\section*{Surface-limited redox replacement: how much metal does one cycle deposit?}

\subsection*{Question}

I am trying to understand the following deposition cycle. One underpotential layer of lead is put on Ag(111), the circuit is opened, and a solution of Ag$^+$ is brought in. The lead dissolves, silver is deposited in its place, and the cycle is repeated. From $\mathrm{Pb}+2\,\mathrm{Ag}^+\to\mathrm{Pb}^{2+}+2\,\mathrm{Ag}$ I expected two atomic layers of silver per cycle. The formula I have for the thickness after $N$ cycles, however, is $h=NV_mGm/(nN_A)$, where $G$ is the areal density of the lead layer, $m$ and $n$ are the charge numbers of the two ions and $V_m$ is the molar volume of silver. Nothing in it gives a whole number of layers.

How is this formula derived, and on what premises? Why should the replacement run to completion and then stop? Does it matter whether the lead adatoms are partly charged, or where on the surface the silver lands? A worked number would help.

\subsection*{Answer}

The reaction equation fixes a ratio of numbers of atoms. To turn it into a ratio of layers you also need the number of atoms per area in each kind of layer. Below, charge conservation gives the number of atoms deposited, an equilibrium argument gives the point at which each step stops, and the volume per atom converts the number into a thickness.

\subsubsection*{1. Conventions and premises}

Call the sacrificial metal S and its ion S$^{m+}$, and call the noble metal X and its ion X$^{n+}$. The elementary charge is $e>0$, the temperature is $T$, the Boltzmann and Avogadro constants are $k_B$ and $N_A$, and $F=N_Ae$. Amounts and charges are taken per unit geometric (projected) area, and areal densities count atoms, not moles. The electrode potential $E$ is measured against a fixed reference. The external current density $j$ is positive when it is anodic, that is, when the circuit withdraws electrons from the electrode.

A cycle has two steps.

\begin{itemize}
\item \textbf{Step A, formation.} The electrode is held at a potential $E_A$ in a solution that contains S$^{m+}$ and no X$^{n+}$. An adlayer of S forms, and its areal density at the end of the step is $G$.
\item \textbf{Step B, replacement.} The circuit is opened, and the solution is exchanged for one that contains X$^{n+}$ together with the same activity of S$^{m+}$. The next step A starts from the state in which this step ends.
\end{itemize}

The premises used throughout are these.

\begin{itemize}
\item[(P1)] The electrode is a single conductor made of X. During step B no current flows through the external circuit.
\item[(P2)] S passes between solid and solution as S$^{m+}$, and X passes as X$^{n+}$. No other oxidation state of either metal enters the solution, and X is neither deposited nor dissolved during step A.
\item[(P3)] The S on the electrode stays in the adlayer. It does not alloy with X and is not buried by it.
\item[(P4)] The deposit is pure, pore-free X of molar volume $V_m$.
\item[(P5)] All cycles are alike. The temperature and the activities in each solution are constant, and each step A ends with the same $G$, whatever thickness has been deposited before.
\end{itemize}

I call a cycle \emph{complete} if it meets three further conditions.

\begin{itemize}
\item[(C1)] Step B removes the whole adlayer.
\item[(C2)] No other reaction exchanges electrons with the electrode.
\item[(C3)] The net charge of the electrode is the same at the end of step B as at its start.
\end{itemize}

I first derive the balance without these three conditions, so that the term each one removes can be seen.

\subsubsection*{2. Charge balance and replacement stoichiometry}

Draw a closed surface around the solid electrode, with the adlayer inside and all solution species outside. Let $\sigma(t)$ be the net charge inside it per area, $g(t)$ the areal density of S adatoms, and $\Gamma(t)$ the net number of X atoms deposited per area since the start.

Charge crosses this surface in four ways. The external circuit adds positive charge at the rate $j$. Each X$^{n+}$ ion that joins the solid carries in the charge $ne$, which contributes $ne\,d\Gamma/dt$. Each S$^{m+}$ ion that joins the adlayer carries in $me$, which contributes $me\,dg/dt$; this term is negative while the adlayer dissolves. Finally, a side reaction may hand electrons to some other dissolved species. Let $j_s$ be its current density, counted positive for a reduction, so that positive $j_s$ leaves positive charge on the electrode. Conservation of charge then reads
\begin{equation}
\frac{d\sigma}{dt}=j+ne\,\frac{d\Gamma}{dt}+me\,\frac{dg}{dt}+j_s .
\label{eq:balance}
\end{equation}
The derivatives of $\Gamma$ and $g$ are net rates. An X atom that dissolves from the substrate while another is deposited therefore contributes nothing.

Now integrate over step B, in which $j=0$ by (P1). Let $f$ be the fraction of the adlayer removed, so that $g$ falls from $G$ to $(1-f)G$. Let $\sigma_A$ and $\sigma_B$ be the electrode charges at the ends of steps A and B, and write $\Delta\sigma=\sigma_B-\sigma_A$. With $q_s=\int j_s\,dt$ for the charge taken by side reactions in step B, and $\Delta\Gamma$ for the gain in X, the integral is
\begin{equation}
\Delta\sigma=ne\,\Delta\Gamma-me\,fG+q_s .
\label{eq:integrated}
\end{equation}
Solving for the deposit gives
\begin{equation}
\Delta\Gamma=\frac{m}{n}\,fG+\frac{\Delta\sigma-q_s}{ne}.
\label{eq:general}
\end{equation}
The first term is the X reduced by the electrons that the dissolving adatoms leave behind. A positive $\Delta\sigma$ means that the electrode has also given up some of its own electrons, which reduce additional X. A positive $q_s$ means that electrons have gone to another oxidant, and these are lost to the deposit.

For a complete cycle, (C1) sets $f=1$, (C2) sets $q_s=0$ and (C3) sets $\Delta\sigma=0$. What remains is the replacement stoichiometry,
\begin{equation}
\boxed{\;\Delta\Gamma=\frac{m}{n}\,G\;}
\label{eq:stoich}
\end{equation}
which is the atom ratio of the balanced reaction
\begin{equation}
n\,\mathrm{S_{ad}}+m\,\mathrm{X}^{n+}\longrightarrow n\,\mathrm{S}^{m+}+m\,\mathrm{X}.
\label{eq:reaction}
\end{equation}
For any other cycle, define the yield $\eta$ as the ratio of \eqref{eq:general} to \eqref{eq:stoich}:
\begin{equation}
\eta=\frac{n\,\Delta\Gamma}{mG}=f+\frac{\Delta\sigma-q_s}{meG}.
\label{eq:yield}
\end{equation}

Two of your questions are settled at this point. First, \eqref{eq:balance} contains no positions and assumes no rate law. The electrons released at one place can reduce an ion at any other place on the same conductor, so \eqref{eq:general} holds wherever the silver lands and however the rates vary in time.

Second, a partial transfer of charge between an adatom and the substrate moves charge inside the closed surface and not across it. When the adatom leaves as S$^{m+}$, it carries out $me$ whatever its charge was while adsorbed. Thus $m$ is the charge number of the dissolved ion. At given $G$, $f$ and $q_s$, a partial charge on the adatoms can affect the deposit through $\Delta\sigma$, but it does not change the coefficient $m/n$.

\subsubsection*{3. Where the two steps stop}

The balance does not determine $G$ or $f$. To find them, take a model adlayer with $G_s$ equivalent sites per area, each empty or holding one atom, with no interaction between occupied sites. In this section there are no side reactions, and each step lasts long enough to reach equilibrium.

Let $\theta=g/G_s$ be the coverage and $\mu_S$ the chemical potential per atom of bulk S. An atom on a given site is assigned the free energy $\mu_S-w$, with $w>0$, so that it is bound more strongly there than in its own bulk. There are $\binom{K}{\theta K}$ ways to place $\theta K$ atoms on $K$ sites. For large $K$, Stirling's formula turns the logarithm of this number into $-K[\theta\ln\theta+(1-\theta)\ln(1-\theta)]$. The free energy per site is therefore
\begin{equation}
\varphi(\theta)=\theta(\mu_S-w)+k_BT\,[\theta\ln\theta+(1-\theta)\ln(1-\theta)],
\end{equation}
and the chemical potential of an adatom is its derivative,
\begin{equation}
\mu_{ad}(\theta)=\frac{d\varphi}{d\theta}=\mu_S-w+k_BT\ln\frac{\theta}{1-\theta}.
\label{eq:muad}
\end{equation}

Choose the zero of energy so that an electron in the electrode has the electrochemical potential $-eE$. Let $\tilde\mu_S$ and $\tilde\mu_X$ be the electrochemical potentials of the two dissolved ions, which are constant by (P5), and let $\mu_X$ be the chemical potential of solid X. A half-reaction is at equilibrium when the ion and its electrons together have the same chemical potential as the atom they form. This defines the equilibrium potentials $E_S$ of bulk S, $E_{ad}$ of the adlayer and $E_X$ of bulk X:
\begin{equation}
\begin{aligned}
\tilde\mu_S-meE_S&=\mu_S,\\
\tilde\mu_S-meE_{ad}&=\mu_{ad}(\theta),\\
\tilde\mu_X-neE_X&=\mu_X .
\end{aligned}
\label{eq:equil}
\end{equation}
Subtracting the first line from the second and inserting \eqref{eq:muad} gives
\begin{equation}
E_{ad}(\theta)=E_{1/2}-\frac{k_BT}{me}\ln\frac{\theta}{1-\theta},
\qquad E_{1/2}=E_S+\frac{w}{me}.
\label{eq:Ead}
\end{equation}
Setting $E_{ad}=E$ and solving for $\theta$ gives the equilibrium coverage at the potential $E$,
\begin{equation}
\theta=\frac{1}{1+e^{y}},\qquad y=\frac{me\,(E-E_{1/2})}{k_BT},
\label{eq:isotherm}
\end{equation}
where $e^y$ denotes the exponential function.

\textbf{Step A.} Choose $E_S<E_A<E_{1/2}$. By the first line of \eqref{eq:equil}, depositing one atom of bulk S at $E_A$ changes the free energy by $\mu_S-\tilde\mu_S+meE_A=me(E_A-E_S)$. This is positive, so bulk S does not grow. The value $y_A$ of $y$ at $E_A$ is negative, so the adlayer fills to a coverage $\theta_A$ greater than $1/2$. This is the underpotential condition, and it limits the amount of S to
\begin{equation}
G=\theta_AG_s,\qquad \theta_A=\frac{1}{1+e^{y_A}} .
\label{eq:G}
\end{equation}

\textbf{Step B.} Take X to be noble in the sense that $E_X>E_{1/2}$. Per atom of S dissolved, reaction \eqref{eq:reaction} changes the free energy by
\begin{equation}
\Delta\mu_r=\tilde\mu_S-\mu_{ad}+\frac{m}{n}\,(\mu_X-\tilde\mu_X)
=-me\,[E_X-E_{ad}(\theta)],
\label{eq:drive}
\end{equation}
where the second form follows from the last two lines of \eqref{eq:equil}. At the start of the step $E_{ad}=E_A<E_X$, so $\Delta\mu_r$ is negative and the replacement proceeds. By \eqref{eq:Ead}, $E_{ad}$ rises monotonically as $\theta$ falls. The driving force therefore shrinks, and it vanishes when $E_{ad}=E_X$. Both half-reactions are then at equilibrium at the electrode potential $E_X$, and deposition stops although the solution still contains X$^{n+}$.

The final coverage $\theta_B$ is \eqref{eq:isotherm} evaluated at $E=E_X$, where $y$ has the positive value $y_B$. The fraction of the adlayer that survives is
\begin{equation}
1-f=\frac{\theta_B}{\theta_A}=\frac{1+e^{y_A}}{1+e^{y_B}}<2\,e^{-y_B}.
\label{eq:residual}
\end{equation}
The inequality holds because the numerator is less than 2 and the denominator is greater than $e^{y_B}$. Condition (C1) is thus the limit in which $E_X-E_{1/2}$ is large compared with $k_BT/(me)$, and it is approached exponentially.

\textbf{The charge on the electrode.} During step B the potential rises from $E_A$ to $E_X$. Model the interface as a capacitor, $\sigma=C_d(E-E_z)$, whose capacitance per area $C_d$ and potential of zero charge $E_z$ are independent of the coverage and the same in both solutions. Then $E_z$ cancels from the difference, and \eqref{eq:yield} with $q_s=0$ becomes
\begin{equation}
\Delta\sigma=C_d\,(E_X-E_A),\qquad
\eta=f+\frac{C_d\,(E_X-E_A)}{meG}.
\label{eq:cap}
\end{equation}
In this model (C3) is the limit $C_d(E_X-E_A)\ll meG$. The capacitive term is positive, so the yield can exceed 1. The extra electrons are those that the circuit stored on the electrode when it lowered the potential in step A.

\subsubsection*{4. From atoms to thickness}

By (P4), each deposited atom occupies the volume $v=V_m/N_A$. By (P2) no X is gained or lost in step A, and by (P5) every step B adds the same $\Delta\Gamma$. After $N$ cycles an electrode of geometric area $A$ has therefore gained $NA\,\Delta\Gamma$ atoms, with the total volume $NA\,\Delta\Gamma\,v$. By (P3), any S that survives stays on top and adds nothing to this volume.

Let $z$ be the local height of the deposit above the original surface. Define the thickness $h$ as the average of $z$ over the geometric area. Since the integral of $z$ over that area is the volume of the deposit,
\begin{equation}
h=\frac{1}{A}\int z\,dA=N\,\Delta\Gamma\,\frac{V_m}{N_A}
=\eta\,\frac{NV_mG\,m}{nN_A},
\label{eq:hgeneral}
\end{equation}
where the last form uses \eqref{eq:yield}. Complete cycles have $\eta=1$, which gives your formula:
\begin{equation}
\boxed{\;h=\frac{NV_mG\,m}{nN_A}\;}
\label{eq:h}
\end{equation}
Its range of validity is (P1)--(P5) together with (C1)--(C3). The adlayer model of section 3 is not needed for it; that model supplies values of $G$ and $f$. The dimensions agree, because $V_m/N_A$ is a volume per atom and $G$ is a number of atoms per area.

Equation \eqref{eq:hgeneral} is linear in $N$ for any constant yield. A thickness proportional to the number of cycles therefore does not show that the cycles are complete. The yield is found by comparing the slope with $V_mGm/(nN_A)$.

\textbf{The same result in terms of charge.} Integrate \eqref{eq:balance} over a step A that follows a step B, with no side reactions in either step. Here $\Gamma$ is constant, $g$ rises from $(1-f)G$ to $G$, and $\sigma$ returns from $\sigma_B$ to $\sigma_A$. Writing $Q=-\int j\,dt$ for the cathodic charge supplied per area, we get $-\Delta\sigma=-Q+mefG$. Comparison with \eqref{eq:integrated} at $q_s=0$ gives
\begin{equation}
Q=mefG+\Delta\sigma=ne\,\Delta\Gamma ,
\end{equation}
and substitution into \eqref{eq:hgeneral} gives
\begin{equation}
h=\frac{NV_mQ}{nF}.
\label{eq:faraday}
\end{equation}
This is Faraday's law for X, with the charge delivered in step A and used in step B. It requires neither (C1) nor (C3), because the adlayer and the electrode charge return to their starting values over a whole cycle.

\textbf{The same result in terms of mass.} Let $M_S$ and $M_X$ be the atomic masses. In a complete cycle, step A adds $G$ atoms of S per area, and step B removes them and adds $Gm/n$ atoms of X. The changes in the mass of the solid per area are
\begin{equation}
\Delta W_A=GM_S,\qquad
\Delta W_B=G\left(\frac{m}{n}M_X-M_S\right),
\label{eq:mass}
\end{equation}
and their sum is $GM_Xm/n$. The mass change in the replacement step is a difference, and it vanishes if $mM_X=nM_S$ even though the full amount of X is deposited.

\subsubsection*{5. From thickness to atomic layers}

Let X be face-centred cubic with cube edge $a$, and let the deposit continue the lattice of a (111) substrate. In cubic axes, a set of primitive vectors is
\begin{equation}
\mathbf a_1=\frac a2(1,-1,0),\quad
\mathbf a_2=\frac a2(0,1,-1),\quad
\mathbf a_3=\frac a2(1,1,0).
\end{equation}
The first two lie in the (111) plane and have the nearest-neighbour length $s=a/\sqrt2$. Their cross product is $(a^2/4)(1,1,1)$, and its length $\sqrt3\,a^2/4$ is the area per atom in one layer. The layer spacing $d$ is the projection of $\mathbf a_3$ on the unit normal $(1,1,1)/\sqrt3$. The areal density $\Gamma_1$ of one layer, the spacing and the volume per atom are thus
\begin{equation}
\Gamma_1=\frac{4}{\sqrt3\,a^2}=\frac{2}{\sqrt3\,s^2},\qquad
d=\frac{a}{\sqrt3},\qquad
v=\frac{d}{\Gamma_1}=\frac{a^3}{4}.
\label{eq:fcc}
\end{equation}

Let the adlayer sites form a triangular net of spacing $b$, which need not equal $s$. Its unit cell is a rhombus of area $\sqrt3\,b^2/2$, so $G_s=2/(\sqrt3\,b^2)$. By \eqref{eq:stoich} and \eqref{eq:G}, the number of atomic layers of X deposited in a complete cycle is
\begin{equation}
\nu=\frac{\Delta\Gamma}{\Gamma_1}=\frac mn\,\theta_A\left(\frac sb\right)^2 .
\label{eq:nu}
\end{equation}
Inserting $V_m/N_A=d/\Gamma_1$ into \eqref{eq:h} gives the thickness as
\begin{equation}
h=N\nu d=N\,\frac mn\,\frac{\theta_A\,a^3}{2\sqrt3\,b^2}.
\label{eq:hlayers}
\end{equation}
Your expectation of two layers per cycle keeps the factor $m/n=2$ in \eqref{eq:nu} and sets $\theta_A(s/b)^2$ equal to 1. If the adatoms are spaced more widely than the atoms of the deposit, that second factor is less than 1, and a cycle deposits fewer than two layers.

A fractional number of layers is consistent with a lattice because $h$ is an average. Start from a flat surface, and let $\ell$ be the whole number of layers deposited at a given place. Write its average over the area as $\langle\ell\rangle=N\nu=k+p$, with $k$ an integer and $0\le p<1$. The product of two consecutive integers is not negative, so $(\ell-k)(\ell-k-1)\ge0$ at every place. Averaging gives $\langle(\ell-k)^2\rangle\ge\langle\ell-k\rangle=p$. Subtracting $p^2$ from both sides gives a bound on the variance of $\ell$, and hence on the root-mean-square height variation:
\begin{equation}
z_{\mathrm{rms}}\ge d\sqrt{p\,(1-p)} .
\label{eq:rough}
\end{equation}
Equality holds when $k$ layers are full and the next one covers the fraction $p$ of the area. A fractional $N\nu$ therefore implies steps on the surface, and (P5) includes the assumption that these steps leave $G$ unchanged.

\subsubsection*{6. Numerical illustration: Ag$^+$ replacing underpotential Pb on Ag(111)}

Take S to be Pb, dissolving as Pb$^{2+}$, and X to be Ag, deposited from Ag$^+$, so that $m=2$ and $n=1$. The given conditions are $T=300\,\mathrm K$, a formation potential $E_A-E_S=0.05\,\mathrm V$, and $N=50$ cycles without side reactions. The atomic masses are $M_S=207.2$ amu and $M_X=107.87$ amu.

The following round values are assumed parameters of a model of this system:
\begin{itemize}
\item cube edge of the deposit, $a=0.41\,\mathrm{nm}$;
\item spacing of the adlayer sites, $b=0.35\,\mathrm{nm}$;
\item extra binding of an adatom, $w=0.3\,\mathrm{eV}$;
\item separation of the bulk equilibrium potentials, $E_X-E_S=0.85\,\mathrm V$;
\item interfacial capacitance, $C_d=0.2\,\mathrm{F\,m^{-2}}$.
\end{itemize}
All the results below belong to this model and are not measured properties of lead on silver.

\textbf{End points of the steps.} Equation \eqref{eq:Ead} gives $E_{1/2}-E_S=0.150\,\mathrm V$, so the required order $E_S<E_A<E_{1/2}<E_X$ holds. With $k_BT/(me)=12.9\,\mathrm{mV}$, the reduced potentials are $y_A=-7.74$ and $y_B=54.2$. Step A fills the adlayer to $\theta_A=0.9996$. By \eqref{eq:residual}, the fraction that survives step B is given by $\ln(1-f)=-54.2$, so $f=1$ to all the figures quoted here.

\textbf{Complete cycles.} Equations \eqref{eq:G} and \eqref{eq:stoich} give
\begin{equation}
G=9.42\,\mathrm{nm^{-2}},\qquad
\Delta\Gamma=2G=18.8\,\mathrm{nm^{-2}} .
\end{equation}
The molar volume of the model deposit is $V_m=N_Aa^3/4=10.4\,\mathrm{cm^3\,mol^{-1}}$. Equation \eqref{eq:h} then gives the thickness per cycle and the total thickness,
\begin{equation}
\frac hN=0.325\,\mathrm{nm},\qquad h=16.2\,\mathrm{nm}.
\end{equation}

\textbf{Layers.} The deposit has $s=0.290\,\mathrm{nm}$, $d=0.237\,\mathrm{nm}$ and $\Gamma_1=13.7\,\mathrm{nm^{-2}}$. The lead layer holds $0.686$ atoms for each atom of a silver layer, so \eqref{eq:nu} gives $\nu=1.37$ layers per cycle. Counting two layers per cycle would give $23.7\,\mathrm{nm}$, which is too large by $46$ percent. The complete cycles deposit $N\nu=68.58$ layers in all, and by \eqref{eq:rough} the height variation is at least $0.12\,\mathrm{nm}$.

\textbf{Mass.} By \eqref{eq:mass}, step A adds $3.24\,\mathrm{mg\,m^{-2}}$ and step B adds $0.13\,\mathrm{mg\,m^{-2}}$. All the silver is deposited in step B, yet that step accounts for $4.0$ percent of the mass gained per cycle, because two silver atoms outweigh one lead atom by $8.5$ amu.

\textbf{Including the electrode charge.} The adlayer supplies $meG=3.02\,\mathrm{C\,m^{-2}}$. The potential rises by $0.80\,\mathrm V$ in step B, so \eqref{eq:cap} gives $\Delta\sigma=0.16\,\mathrm{C\,m^{-2}}$ and $\eta=1.053$. The charge supplied in step A is then $Q=3.18\,\mathrm{C\,m^{-2}}$, and \eqref{eq:hgeneral} and \eqref{eq:faraday} both give $h=17.1\,\mathrm{nm}$. The model thus deposits $1.37$ layers of silver per cycle when (C3) is imposed, and $1.44$ layers per cycle when the assumed capacitance is included.

The deposit per cycle rises as the formation potential is lowered through $E_{1/2}$, but it levels off well short of two layers, because even a full lead adlayer is replaced by only 1.37 layers of silver. The figure shows $\nu$ and $\eta\nu$ against $E_A-E_S$, with all other parameters held at the values above. The small gap between the curves is the silver reduced by the charge stored on the electrode, which amounts to 0.073 layers at the potential of the worked example.

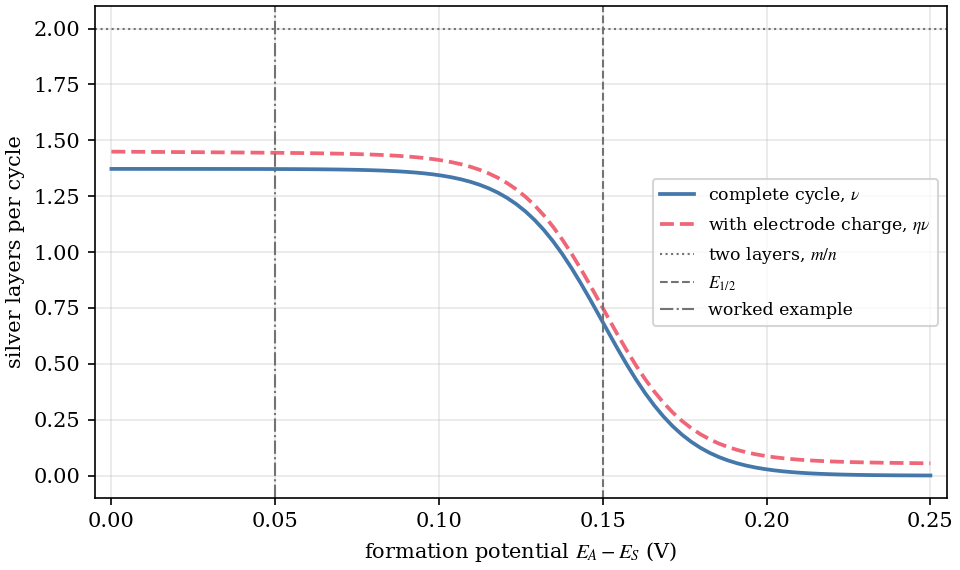

